# The optimum hydrogen anneal of an etched interface when the barriers are spread

At each **Predict**, settle on an answer before reading on.

## 1. The model and its optimum

Take an etched Si(100)/SiO₂ interface whose dangling bonds are to be capped with hydrogen in forming gas. The model has five premises.

1. Each site is either an active defect or passivated. The sites are independent, and all are active at the start.
2. An active site is passivated at the rate $k_f p$, where the hydrogen partial pressure $p$ is constant and is the same at the interface as in the gas. A passivated site dissociates at the rate $k_d$.
3. The rate constants are $k_f=k_{f0}e^{-E_f/k_BT}$ and $k_d=k_{d0}e^{-E_d/k_BT}$, with constant prefactors and $E_d>E_f$.
4. The temperature $T$ is held for a fixed time $t$. Heating and cooling take no time.
5. **All sites have the same two barriers, $E_f$ and $E_d$.**

The fifth premise is the one to be dropped. The probability $f$ that a site is active obeys

$$\frac{df}{dt}=-k_fp\,f+k_d(1-f),\qquad f(0)=1 .$$

With the exposure $x=k_fpt$ and the rate ratio $r=k_d/(k_fp)$, the solution is

$$f=\frac{r+e^{-(1+r)x}}{1+r}. \tag{1}$$

For small $r$ we replace $f$ by

$$g=r+e^{-x}. \tag{2}$$

Call $r$ the *floor*, which dissociation maintains, and $e^{-x}$ the *survivors*, the sites that have not yet been passivated. Subtracting (1) from (2) and using $1-e^{-rx}\le rx$ bounds the error of the replacement:

$$0\le g-f=\frac{r^2+e^{-x}\left(r+1-e^{-rx}\right)}{1+r}\le r^2+r(1+x)e^{-x}. \tag{3}$$

> **Predict.** Which term of (2) grows when the anneal is made hotter, and which shrinks?

Introduce $b=E_f/k_BT$ and $\gamma=(E_d-E_f)/E_f$. Then

$$x=k_{f0}pt\,e^{-b},\qquad r=\frac{k_{d0}}{k_{f0}p}\,e^{-\gamma b}.$$

Heating lowers $b$ and raises both $x$ and $r$, so the floor grows and the survivors shrink. Let a prime denote $d/db$. From $x'=-x$ and $r'=-\gamma r$,

$$g'=-\gamma r+xe^{-x},\qquad g''=\gamma^2r+x(x-1)e^{-x}.$$

The curvature is positive for $x>1$, so a stationary point on that branch is the single minimum there. Marking its values by a subscript 0,

$$x_0e^{-x_0}=\gamma r_0=r_0\,\frac{E_d-E_f}{E_f},\qquad g_0=r_0\left(1+\frac{\gamma}{x_0}\right). \tag{4}$$

Since $x_0$ and $r_0$ are both functions of temperature, (4) is one equation for the optimum $T_0$.

## 2. The reference anneal

Take one atmosphere of forming gas with 5 % hydrogen, so that $p$ = 5.07 kPa, and a time of 1800 s. The kinetic parameters are assumed, and every number that follows belongs to this model interface:

- $E_f$ = 1.5 eV and $k_{f0}$ = 10⁶ Pa⁻¹ s⁻¹,
- $E_d$ = 2.8 eV and $k_{d0}$ = 10¹³ s⁻¹.

They give $\gamma$ = 0.867. Solving (4) yields $x_0$ = 18.8, $b_0$ = 26.9 and $T_0$ = 646.9 K. The defect fraction left is $g_0$ = 1.54 × 10⁻⁷, of which the survivors make up 4.40 %.

## 3. Where the fifth premise enters

> **Predict.** Equation (1) describes one site. At which step did it become a statement about the whole interface?

It did so when $f$ was read as the defect fraction. That fraction is the average $\langle f\rangle$ over sites, and averaging the rate equation gives

$$\frac{d\langle f\rangle}{dt}=-p\,\langle k_ff\rangle+\langle k_d(1-f)\rangle .$$

With identical sites the rate constants come out of the averages, and $\langle f\rangle$ obeys the single-site equation. With different barriers they do not come out, because $f$ depends on the site's own rate constants. We must then solve for each site first and average afterwards.

Replace the fifth premise by the following one. A site has the fixed barriers $E_f+\sigma z$ and $E_d+\sigma w$, where $z$ and $w$ are independent Gaussian variables of zero mean and unit variance. The prefactors are the same for all sites. Define

$$\eta=\frac{\sigma}{E_f},\qquad s=\frac{\sigma}{k_BT}=\eta b .$$

From here on, $x$ and $r$ refer to a site with the mean barriers. A general site has

$$x_z=xe^{-sz},\qquad r_{zw}=re^{s(z-w)} .$$

Completing the square in the Gaussian integral gives $\langle e^{az}\rangle=e^{a^2/2}$ for any real $a$. The floor picks up one factor $e^{s^2/2}$ from $z$ and another from $w$, so the average of (2) is

$$F=re^{s^2}+S,\qquad S=\int_{-\infty}^{\infty}\frac{dz}{\sqrt{2\pi}}\,\exp\!\left(-\frac{z^2}{2}-xe^{-sz}\right). \tag{5}$$

## 4. The first correction at fixed temperature

> **Predict.** The mean exposure is $\langle x_z\rangle=xe^{s^2/2}$, which exceeds $x$. Does the spread therefore leave fewer survivors?

Expand the survival probability of one site in powers of $sz$:

$$e^{-x_z}=e^{-x}\left[1+x\,sz+\tfrac12x(x-1)\,s^2z^2+\dots\right].$$

Odd powers of $z$ average to zero and $\langle z^2\rangle=1$, so

$$S=e^{-x}\left[1+\tfrac12s^2x(x-1)+O(s^4)\right]. \tag{6}$$

The spread lowers the survivors for $x<1$ and raises them for $x>1$. On the branch of the optimum, $e^{-x_z}$ is a convex function of the barrier near its mean: the slow sites add more survivors than the fast sites remove.

Expanding the floor as well, and writing $s=\eta b$ to display all the temperature dependence,

$$F=g+\eta^2G+O(\eta^4),\qquad G=b^2\left[r+\tfrac12x(x-1)e^{-x}\right].$$

The relative change of the floor is $s^2$. That of the survivors is $s^2x(x-1)/2$, which grows as the square of the exposure.

## 5. The shift of the optimum

> **Predict.** Does the optimum move up or down in temperature, and with which power of $\sigma$?

Put $b=b_0+\delta b$ in the condition $F'=0$. Since $g'(b_0)=0$, the leading terms are $g''\,\delta b+\eta^2G'=0$, and

$$\delta b=-\eta^2\,\frac{G'(b_0)}{g''(b_0)} .$$

Differentiating $G$, including its factor $b^2$, gives

$$G'=2b\left[r+\tfrac12x(x-1)e^{-x}\right]+b^2\left[-\gamma r+\tfrac12x(x^2-3x+1)e^{-x}\right].$$

Now use (4) to replace each $x_0e^{-x_0}$ by $\gamma r_0$:

$$g''(b_0)=\gamma r_0\,(x_0-1+\gamma),$$

$$G'(b_0)=\tfrac12\gamma r_0b_0^2\left[x_0^2-3x_0-1+\frac{2}{b_0}\left(x_0-1+\frac{2}{\gamma}\right)\right].$$

The floor $r_0$ cancels in the ratio. With $s_0=\sigma/k_BT_0$, the shift is $\delta b=-Cs_0^2$, where

$$C=\frac{x_0^2-3x_0-1+\dfrac{2}{b_0}\left(x_0-1+\dfrac{2}{\gamma}\right)}{2(x_0-1+\gamma)} .$$

To convert this to a temperature, use $\delta T/T_0=-\delta b/b_0$ and $T_0b_0=E_f/k_B$:

$$\boxed{\;\delta T=C\,\frac{\sigma^2}{k_BE_f}\;} \tag{7}$$

For $x_0\ge4$ the numerator and denominator of $C$ are both positive. The optimum then moves **up**, in proportion to the variance of the barriers. At large $x_0$ the leading term of $C$ is $x_0/2$, and it comes from the survivors.

> **Predict.** Is the shift $\delta b$ needed to find the new minimum value of $F$ to order $\sigma^2$?

It is not needed. The shift changes $g$ by $g''\delta b^2/2$, which is of order $\sigma^4$ because $g$ is stationary at $b_0$. The change of order $\sigma^2$ is

$$\eta^2G(b_0)=s_0^2r_0\left[1+\tfrac12\gamma(x_0-1)\right],$$

where the first term in the bracket comes from the floor and the second from the survivors. Dividing by $g_0$ from (4),

$$\boxed{\;\frac{F_{\min}}{g_0}=1+Ks_0^2,\qquad K=\frac{x_0\left[2+\gamma(x_0-1)\right]}{2(x_0+\gamma)}\;} \tag{8}$$

For $x_0>1$, $K$ is positive: to this order, retuning the temperature does not recover the defect fraction of the uniform interface.

## 6. The size of the correction

Assume a spread of $\sigma$ = 10 meV, which is less than one percent of $E_f$.

> **Predict.** Will the least defect fraction also change by less than one percent?

The spread enters (8) through its ratio to $k_BT_0$ = 55.7 meV, so $s_0$ = 0.179. The reference anneal has $C$ = 7.97 and $K$ = 8.33. Equation (7) moves the optimum up by **6.17 K**, and (8) raises the least defect fraction by **26.8 %**.

At the fixed temperature $T_0$, the survivors supply 88.5 % of the correction $\eta^2G(b_0)$, although they are 4.40 % of the defects on the uniform interface.

> **Predict.** Which sites are the survivors at $T_0$: those near the mean barrier, or those in a tail of the distribution?

The exponent in (5) is concave in $z$, and its maximum lies at the root of

$$z_*=s\,x\,e^{-sz_*}.$$

At $T_0$ this gives $z_*$ = 2.25. The survivors are concentrated around a passivation barrier that many standard deviations above the mean, and 1.21 % of all sites lie beyond it. The exposure there is 12.6, against 18.8 at the mean barrier.

## 7. Checking the first order against the full average

The correction term in (6), $s_0^2x_0(x_0-1)/2$, equals 5.39 and so exceeds the leading term. At $T_0$, (6) multiplies the survivors by 6.39, whereas the integral in (5) multiplies them by 34.6.

> **Predict.** Must the shift (7) then be wrong by a similar factor?

Carry the expansion one order further. The fourth derivative of $e^{-x_z}$ with respect to $sz$, at zero, is $(x^4-6x^3+7x^2-x)e^{-x}$. With $\langle z^4\rangle=3$, the next term in the bracket of (6) is $s^4(x^4-6x^3+7x^2-x)/8$. On taking the logarithm, the $x^4$ terms cancel:

$$\ln S=-x+\tfrac12s^2x(x-1)-\tfrac18s^4x(4x^2-6x+1)+O(s^6). \tag{9}$$

At large $x$, the ratio of the $s^4$ term to the $s^2$ term is $s^2x^2/4$ in (6), but has magnitude $s^2x$ in (9). The optimum balances the slope of the floor against $S'=S\,(\ln S)'$, so the logarithm of that balance is built from the series (9). Its parameter $s_0^2x_0$ reaches 1 at $\sigma=k_BT_0/\sqrt{x_0}$ = 12.9 meV.

To find the optimum without expanding in $\sigma$, differentiate (5) using $x_z'=-(1+\eta z)x_z$:

$$\left\langle(1+\eta z)\,x_ze^{-x_z}\right\rangle=(\gamma-2\eta s)\,re^{s^2}. \tag{10}$$

At $\sigma=0$ this reduces to (4). The table compares its numerical solution with (7) and (8) for four assumed spreads. The last column is the cost of annealing at the uncorrected temperature $T_0$.

| $\sigma$ (meV) | $s_0^2x_0$ | $\delta T$ from (7) (K) | $\delta T$ from (10) (K) | $F_{\min}/g_0$ from (8) | $F_{\min}/g_0$ from (5), (10) | $F(T_0)/g_0$ from (5) |
|---|---|---|---|---|---|---|
| 5 | 0.151 | 1.54 | 1.48 | 1.07 | 1.07 | 1.11 |
| 10 | 0.605 | 6.17 | 5.40 | 1.27 | 1.27 | 2.51 |
| 20 | 2.42 | 24.7 | 17.1 | 2.07 | 2.12 | 98.0 |
| 40 | 9.68 | 98.7 | 44.8 | 5.29 | 7.60 | 7670 |

At 10 meV, (7) overestimates the shift by 14.3 %, a much smaller error than that of (6) at the same spread. The overestimate grows from row to row and exceeds a factor of two at 40 meV.

> **Predict.** Some sites now have a rate ratio far above $r$. Could the small-$r$ replacement (2) be responsible for the differences in the table?

Averaging the bound (3) over $z$ and $w$ gives

$$0\le F-\langle f\rangle\le r^2e^{4s^2}+re^{s^2/2}\left\langle e^{sz}(1+x_z)e^{-x_z}\right\rangle .$$

At the optimum for the widest spread, the right side is a fraction 1.3 × 10⁻⁵ of $F$. The difference between the two values of $F_{\min}/g_0$ in that row is more than a thousand times larger. Both values start from (2), and they differ by the higher powers of $\sigma$ that (8) omits.

For this model interface, with independent Gaussian barriers of equal width, a spread of 10 meV moves the optimum from 646.9 K to 652.3 K and multiplies the least defect fraction by 1.27. A spread of 40 meV moves it to 691.8 K, and an anneal at the temperature given by (4) then leaves 1000 times as many defects as an anneal at the corrected optimum.

The anneal temperature $T$ is varied in the figure, which shows $F/g_0$ from (5) for the uniform interface and the four spreads of the table, at fixed $p$ = 5.07 kPa and $t$ = 1800 s. A wider spread pushes the steep branch of the survivors to higher temperature but lifts the slowly rising floor only by the factor $e^{s^2}$, so the minimum becomes both hotter and higher. For the wider spreads $T_0$ lies far up the branch of the survivors, which is why the uncorrected anneal costs so much.

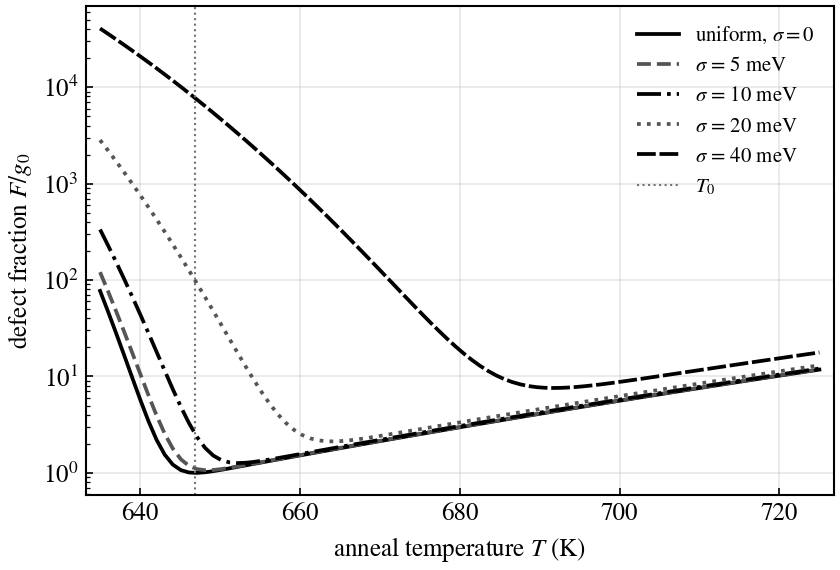

